# Coupling and cutoff from the BCS gap ratio

## Data

Two superconducting metal films have the zero-temperature gaps $\Delta_0$ and transition temperatures $T_c$ below. The values are made up for this exercise, and the uncertainties are independent standard deviations.

| Film | $\Delta_0$ (meV) | $T_c$ (K) | $r=2\Delta_0/k_BT_c$ |
|---|---|---|---|
| A | 1.130 ± 0.003 | 7.20 ± 0.01 | 3.643 ± 0.011 |
| B | 0.832 ± 0.003 | 4.20 ± 0.01 | 4.60 ± 0.02 |

The task is to infer each film's coupling $\lambda$ and cutoff $\hbar\omega$, or to show that none fit.

## Model

Assume mean-field BCS theory with an isotropic gap $\Delta$, a constant density of states $N(0)$ per spin, and a constant attraction $V$ between electrons whose energies $\xi$, measured from the Fermi level, obey $|\xi|<\hbar\omega$. With $\lambda=N(0)V$,

$$\frac1\lambda=\int_0^{\hbar\omega}\frac{\tanh(E/2k_BT)}{E}\,d\xi,\qquad E=\sqrt{\xi^2+\Delta^2}.\tag{1}$$

At $T=0$ the integral is $\operatorname{arsinh}(\hbar\omega/\Delta_0)$, and at $T_c$ the gap vanishes. Defining $x=\hbar\omega/2k_BT_c$ gives

$$\Delta_0=\frac{\hbar\omega}{\sinh(1/\lambda)},\qquad \frac1\lambda=I(x)\equiv\int_0^x\frac{\tanh u}{u}\,du.\tag{2}$$

The ratio therefore depends on a single unknown:

$$r=\frac{4x}{\sinh I(x)}.\tag{3}$$

## Which ratios can be fitted

The logarithmic slope of (3) is

$$s\equiv\frac{d\ln r}{d\ln x}=1-\frac{\tanh x}{\tanh I(x)}.$$

Since $\tanh u<u$, we have $I(x)<x$ and hence $s<0$. Thus $r$ falls strictly with $x$ and rises strictly with $\lambda$, so its two limits bound it.

**Weak coupling.** For $x\gg1$, $I\simeq\ln(4e^\gamma x/\pi)$, where $\gamma$ is Euler's constant. The remainder, $\int_x^\infty(1-\tanh u)\,du/u$, is below $e^{-2x}/x$. Dropping it,

$$r\simeq\frac{r_0}{1-e^{-2/\lambda}}\simeq r_0\left[1+\left(\frac{\Delta_0}{2\hbar\omega}\right)^2\right],$$

with $r_0=2\pi e^{-\gamma}$ = 3.528.

**Strong coupling.** For $\lambda\gg1$, $\Delta_0\simeq\lambda\hbar\omega\gg\hbar\omega$. Replacing $E$ by $\Delta$ in (1) gives

$$\Delta=\Delta_0\tanh\frac{\Delta}{2k_BT}.$$

Letting $\Delta\to0$ yields $k_BT_c=\lambda\hbar\omega/2$, linear in the coupling, and $r\to4$.

A solution therefore exists, and is unique, precisely when $r_0<r<4$.

## Inversion

For film A, solving (3) numerically gives $x$ = 2.37. Then $\lambda=1/I(x)$ = 0.594 and $\hbar\omega=2xk_BT_c$ = 2.93 meV.

Film B lies 30 standard deviations above the bound of 4. No choice of $\lambda$ and $\hbar\omega$ fits it: its data reject the premises of (1), however strong the coupling.

The plot below shows the ratio (3) against $x$ on a logarithmic axis: it falls from a plateau at 4 for strong coupling (small $x$) to $r_0$ = 3.528 for weak coupling (large $x$). Film A sits on the falling part at $x$ = 2.37, while film B, with $r$ = 4.60, lies above the whole curve and off the scale. Toward either end the curve flattens, so a measured ratio fixes $x$ ever more poorly.

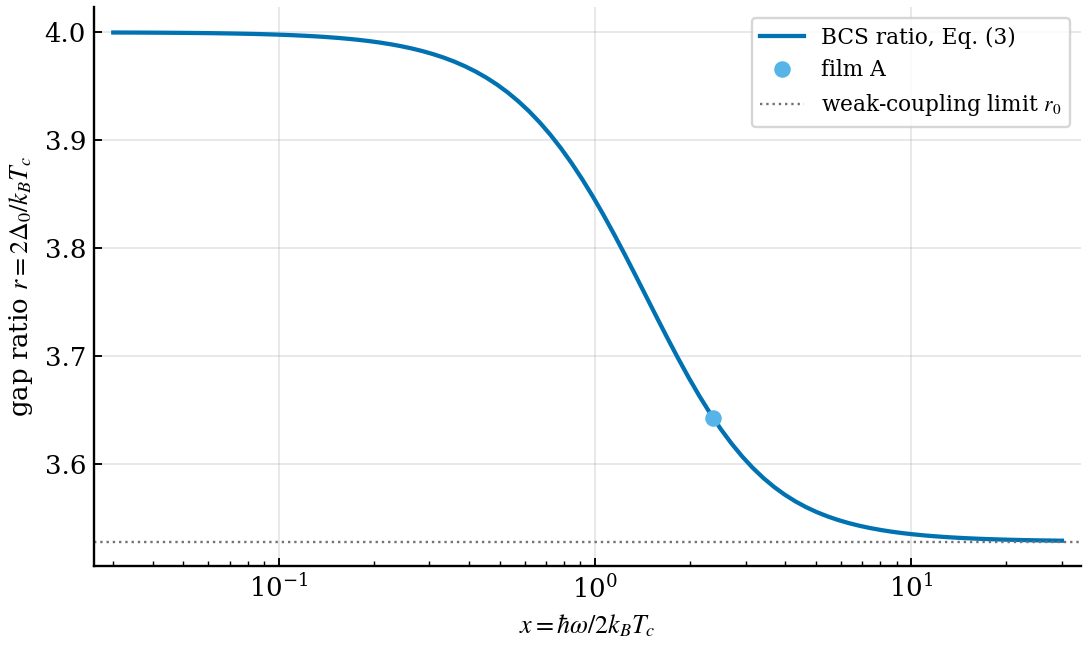

## Error propagation

To first order, $\delta\ln x=(\delta\ln\Delta_0-\delta\ln T_c)/s$. Differentiating $\lambda=1/I(x)$ and $\hbar\omega=2xk_BT_c$ gives

$$\delta\ln\lambda=G\,(\delta\ln\Delta_0-\delta\ln T_c),\qquad G=\frac{\lambda\tanh x}{|s|},$$

$$\delta\ln\omega=\frac1s\,\delta\ln\Delta_0+\left(1-\frac1s\right)\delta\ln T_c.$$

An overestimated gap thus raises $\lambda$ and lowers $\omega$. For independent relative errors $\epsilon_\Delta$ and $\epsilon_T$,

$$\frac{\sigma_\lambda}{\lambda}=G\sqrt{\epsilon_\Delta^2+\epsilon_T^2},\qquad \frac{\sigma_\omega}{\omega}=\sqrt{\frac{\epsilon_\Delta^2}{s^2}+\left(1-\frac1s\right)^2\epsilon_T^2}.$$

Film A has $s$ = −0.0528 and $G$ = 11.1, so an error of 0.30% in $r$ becomes 3.3% in $\lambda$. Its model parameters are

**$\lambda$ = 0.594 ± 0.020 and $\hbar\omega$ = 2.93 ± 0.17 meV.**

Solving (3) again with $r$ shifted by one standard deviation each way gives $\lambda$ from 0.575 to 0.614, a half-width that agrees with the linear estimate.

At weak coupling $s\simeq-2e^{-2/\lambda}$, so $G\simeq\tfrac12\lambda e^{2/\lambda}$, which reaches 373 at $\lambda=1/4$. As $r$ approaches $r_0$, the amplification diverges, and data of fixed precision cease to separate the coupling from the cutoff.